# Miscut asymmetry of a stacking-fault figure on near-(001) wafers

On a wafer miscut from (001) toward an in-plane ⟨110⟩ direction, a stacking-fault figure has two parallel edges at unequal distances from the point straight above its origin. A plane section with two fault lines and one surface line gives both distances in closed form.

## Premises and conventions

- The layer is an unstrained cubic crystal on Si(001), with the same orientation as the substrate.
- The faults start at one point $O$ on the substrate surface and lie on the four {111} planes through $O$.
- The layer surface is a plane parallel to the wafer surface. The thickness $t$ is measured along the wafer normal $\hat n$.
- The miscut $\delta\ge 0$ tilts $\hat n$ from [001] toward [110].
- The foot $F$ is the point where the normal through $O$ meets the layer surface.

Use the orthonormal axes $\hat u=[110]/\sqrt2$, $\hat v=[\bar110]/\sqrt2$ and $\hat w=[001]$, with coordinates $u,v,w$ measured from $O$. Then

$$\hat n=\sin\delta\,\hat u+\cos\delta\,\hat w,\qquad \hat s=\cos\delta\,\hat u-\sin\delta\,\hat w ,$$

where $\hat s$ lies in the surface. A step along $+\hat s$ lowers $w$, so the (001) terraces descend in that direction.

The four fault planes are $w=\pm\sqrt2\,u$ and $w=\pm\sqrt2\,v$. Each makes the angle $a=\arctan\sqrt2$ with (001), which is 54.74°. The faults bound the inverted pyramid $w\ge\sqrt2\,\max(|u|,|v|)$.

## Smallest model: two lines and a surface

Take the section $v=0$. It contains $O$, $F$, $\hat n$ and $\hat s$. The planes $w=\pm\sqrt2\,u$ appear in it as two rays from $O$ with directions $(u,w)=(\pm1,\sqrt2)$. Both planes contain $\hat v$, and so does the surface, so their traces on the surface are parallel to $\hat v$. Since $\hat s\perp\hat v$, distances along $\hat s$ in the section are the perpendicular distances from $F$ to the traces.

A point $\lambda(\pm1,\sqrt2)$ reaches the surface when its height along $\hat n$ equals $t$:

$$\lambda_\pm=\frac{t}{\sqrt2\cos\delta\pm\sin\delta}.$$

Its coordinate along $\hat s$ is $\lambda_\pm(\pm\cos\delta-\sqrt2\sin\delta)$. The distances from $F$ on the $+\hat s$ and $-\hat s$ sides are therefore

$$d_+=t\,\frac{\cos\delta-\sqrt2\sin\delta}{\sqrt2\cos\delta+\sin\delta},\qquad
d_-=t\,\frac{\cos\delta+\sqrt2\sin\delta}{\sqrt2\cos\delta-\sin\delta}.$$

With $\sin a=\sqrt{2/3}$ and $\cos a=1/\sqrt3$, these become

$$d_+=t\cot(a+\delta),\qquad d_-=t\cot(a-\delta).$$

For $0\le\delta<\pi/2-a$ both distances are positive, and $F$ lies between the traces. Their ratio is

$$r=\frac{d_-}{d_+}=\frac{\tan(a+\delta)}{\tan(a-\delta)}=\frac{2\sqrt2+3\sin2\delta}{2\sqrt2-3\sin2\delta}.$$

The last form follows by multiplying out the two fractions and using $2\sin\delta\cos\delta=\sin2\delta$. The thickness has cancelled. For $\delta>0$ the nearer trace lies on the side where the terraces descend.

To first order in $\delta$, in radians, $r\approx1+3\sqrt2\,\delta$.

## Numbers for a miscut of 0.5° and a layer of 10 µm

| Quantity | Value |
|---|---|
| $d_-=t\cot(a-\delta)$ | 7.203 µm |
| $d_+=t\cot(a+\delta)$ | 6.941 µm |
| Either distance at zero miscut, $t/\sqrt2$ | 7.071 µm |
| Ratio $r$ | 1.0377 |
| First-order estimate of $r$ | 1.0370 |

## Comparison with the general statement

The section is a special case of a rule for any plane through $O$. Let the plane have unit normal $\hat m$, at an angle $\theta$ to $\hat n$ with $0<\theta\le\pi/2$. A surface point is $t\hat n+\boldsymbol\rho$ with $\boldsymbol\rho\perp\hat n$. It lies on the fault plane if

$$\hat m\cdot\boldsymbol\rho=-t\cos\theta .$$

The component of $\hat m$ within the surface has length $\sin\theta$. The shortest $\boldsymbol\rho$ that meets the condition is antiparallel to this component, so the distance from $F$ to the trace is

$$d=t\cot\theta .$$

Apply this to all four faults, with normals written in the $(u,v,w)$ axes:

| Fault plane | Unit normal $\hat m$ | $\cos\theta=\hat m\cdot\hat n$ | Distance from $F$ |
|---|---|---|---|
| $w=\sqrt2\,u$ | $(-\sqrt2,0,1)/\sqrt3$ | $\cos(a+\delta)$ | $t\cot(a+\delta)$ |
| $w=-\sqrt2\,u$ | $(\sqrt2,0,1)/\sqrt3$ | $\cos(a-\delta)$ | $t\cot(a-\delta)$ |
| $w=\pm\sqrt2\,v$ | $(0,\mp\sqrt2,1)/\sqrt3$ | $\cos\delta/\sqrt3$ | $t\cos\delta/\sqrt{3-\cos^2\delta}$ |

The first two rows reproduce the model. The last row shows that the other two traces stay equidistant from $F$, at 7.071 µm here. The asymmetry thus belongs to the pair of traces perpendicular to the miscut direction.

## Reading the whole figure

Let $p$ be the surface coordinate along $\hat s$, measured from $F$. On the surface $w=t\cos\delta-p\sin\delta$, so the other two traces obey

$$v=\pm\frac{t\cos\delta-p\sin\delta}{\sqrt2}.$$

For $\delta>0$ they converge toward $+\hat s$, and the figure is an isosceles trapezoid. Inserting $p=d_+$ and $p=-d_-$ gives the lengths of its parallel edges:

$$L_\pm=\frac{\sqrt2\,t\sin a}{\sin(a\pm\delta)} .$$

Here $L_-$ is 14.23 µm and $L_+$ is 14.06 µm. The longer edge is the one farther from $F$.

**Do not take the crossing of the diagonals for the foot.** The diagonals join opposite edges of the pyramid, and they cross where the [001] axis through $O$ meets the surface. That point has $p=-t\tan\delta$, which puts it 0.0873 µm from $F$ in this example. Similar triangles show that the crossing divides the spacing of the parallel edges in the ratio

$$\frac{L_-}{L_+}=\frac{\sin(a+\delta)}{\sin(a-\delta)},$$

which is 1.0124 here, while the ratio measured from $F$ is 1.0377.

The edge lengths give the miscut without locating $F$. Expanding the sines and solving for $\tan\delta$ yields

$$\tan\delta=\sqrt2\,\frac{L_--L_+}{L_-+L_+}.$$

If $F$ is known, the distance ratio gives the same angle:

$$\delta=\frac12\arcsin\!\left(\frac{2\sqrt2}{3}\,\frac{r-1}{r+1}\right).$$

Both inversions hold for $0\le\delta<\pi/2-a$ under the premises above.

The plot below shows the two ratios used in these inversions, $r$ and $L_-/L_+$, against the miscut, together with the first-order estimate of $r$; the curves hold for any thickness. The distance ratio $r$ rises much more steeply than the edge ratio, so mistaking one for the other gives a wrong miscut. The first-order estimate falls increasingly below $r$ as the miscut grows.

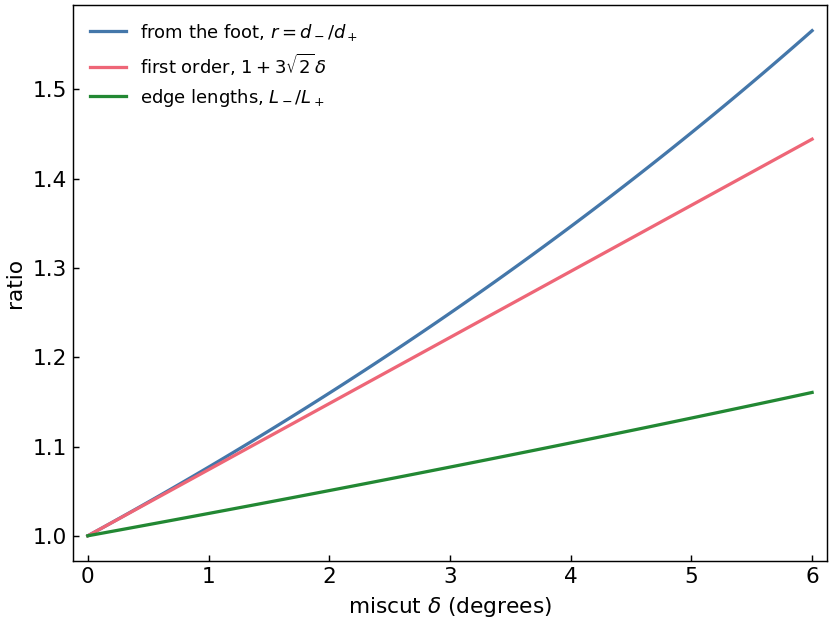

